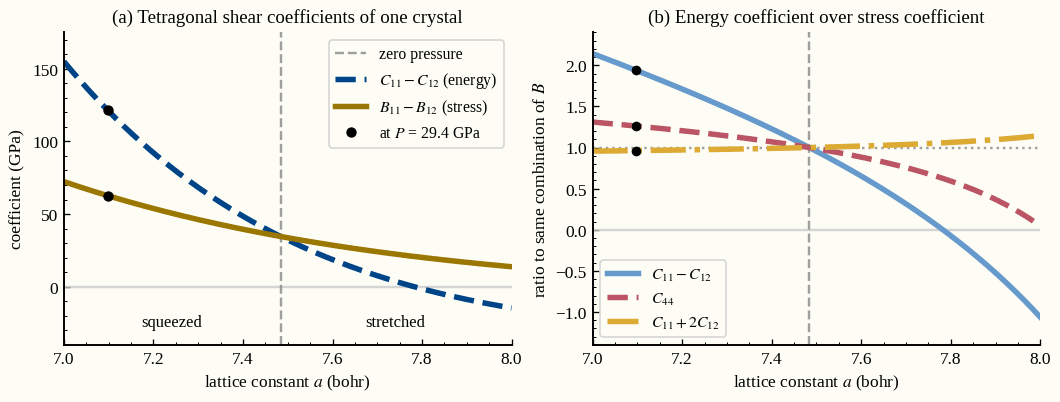

**Exercise**

Follow one block of a model fcc crystal, not meant as any real material, as it expands. It starts compressed, at the black dots. The load is released and then reversed into an equal pull on all sides, until the block reaches the right edge of the panels. Its static energy has been calculated at each lattice constant.

Two sets of elastic coefficients describe each loaded state:

- $C$ is the second derivative of the energy, per current volume, with respect to the Lagrangian strain $\eta=\tfrac12(F^TF-1)$, where $F$ is the further deformation applied to the loaded block.
- $B$ is the change of true stress (force per actual area) per small strain.

At pressure $P$, negative when the block is pulled, they are related by

$$B_{11}-B_{12}=C_{11}-C_{12}-2P,\qquad B_{44}=C_{44}-P,$$
$$B_{11}+2B_{12}=C_{11}+2C_{12}+P=3K,$$

where $K$ is the bulk modulus. The block withstands every small uniform strain at fixed pressure if $B_{11}-B_{12}$, $B_{44}$ and $K$ are all positive.

1. How strong is the pull, in GPa, when $C_{11}-C_{12}$ passes through zero?
2. At that moment the block is deformed at constant volume by $F=\mathrm{diag}(e^{s},e^{-s},1)$ with $s=0.01$. How much energy per volume does this cost, and which term of the energy expansion in $\eta$ supplies it?
3. Find $B_{44}$ and $K$ at the right edge.
4. Does the block become unstable to small uniform strains anywhere on its journey?

**Solution**

**1.** In panel (a), find where the dashed blue curve meets the grey zero line, then go straight up to the olive curve. Its height there is about 21 GPa. With $C_{11}-C_{12}=0$, this height equals $-2P$, so the pull is $21/2\approx10$ GPa.

**2.** For this deformation, to second order,

$$\eta_{11}=s+s^2,\qquad \eta_{22}=-s+s^2.$$

The first-order parts cancel in the sum, but $2s^2$ remains. The energy term linear in strain, $-P(\eta_{11}+\eta_{22})$, therefore contributes $-2Ps^2$. The quadratic term contributes $(C_{11}-C_{12})s^2$, which is zero here. The cost is

$$21\ \text{GPa}\times(0.01)^2=2.1\ \text{MPa}=2.1\ \text{MJ/m}^3.$$

All of it comes from the linear term. The block resists the change of shape although its quadratic coefficient has vanished. This division between terms belongs to the choice of $\eta$ as strain measure; the total cost does not depend on that choice.

**3.** At the right edge of panel (a), the curves stand at about $14$ and $-15$ GPa. Their separation is 29 GPa, so $P\approx-14.5$ GPa.

Panel (b) supplies the other two coefficients. Call the height of the salmon curve $r=C_{44}/B_{44}$. Substituting $C_{44}=rB_{44}$ into the relation for $B_{44}$ gives

$$B_{44}=\frac{P}{r-1}.$$

At the edge $r\approx0.05$, so $B_{44}\approx-14.5/(-0.95)\approx15$ GPa.

Call the height of the yellow curve $y=(C_{11}+2C_{12})/(3K)$. In the same way,

$$3K=\frac{P}{1-y}.$$

With $y\approx1.15$, $3K\approx-14.5/(-0.15)\approx97$ GPa, and $K\approx30$ GPa.

**4.** No. The signs can be followed along the whole path without further numbers.

- **Tetragonal shear:** the olive curve falls throughout the expansion but stays above zero.
- **The other shear:** left of the vertical line $P>0$ and the salmon curve lies above 1; right of it, both $P$ and $r-1$ are negative. Their quotient $B_{44}$ is positive on both sides.
- **Volume change:** the yellow curve lies on the opposite side of 1 from the salmon curve, so $P$ and $1-y$ also share a sign, and $K$ is positive.

At the vertical line itself both quotients become $0/0$, but the curves cross 1 at a finite slope while $P$ changes sign, so the limits are positive too.

The block thus arrives softened but stable against small uniform strains, with a negative $C_{11}-C_{12}$. Distortions that vary from place to place inside the crystal are a separate test, and one of them could still break it earlier.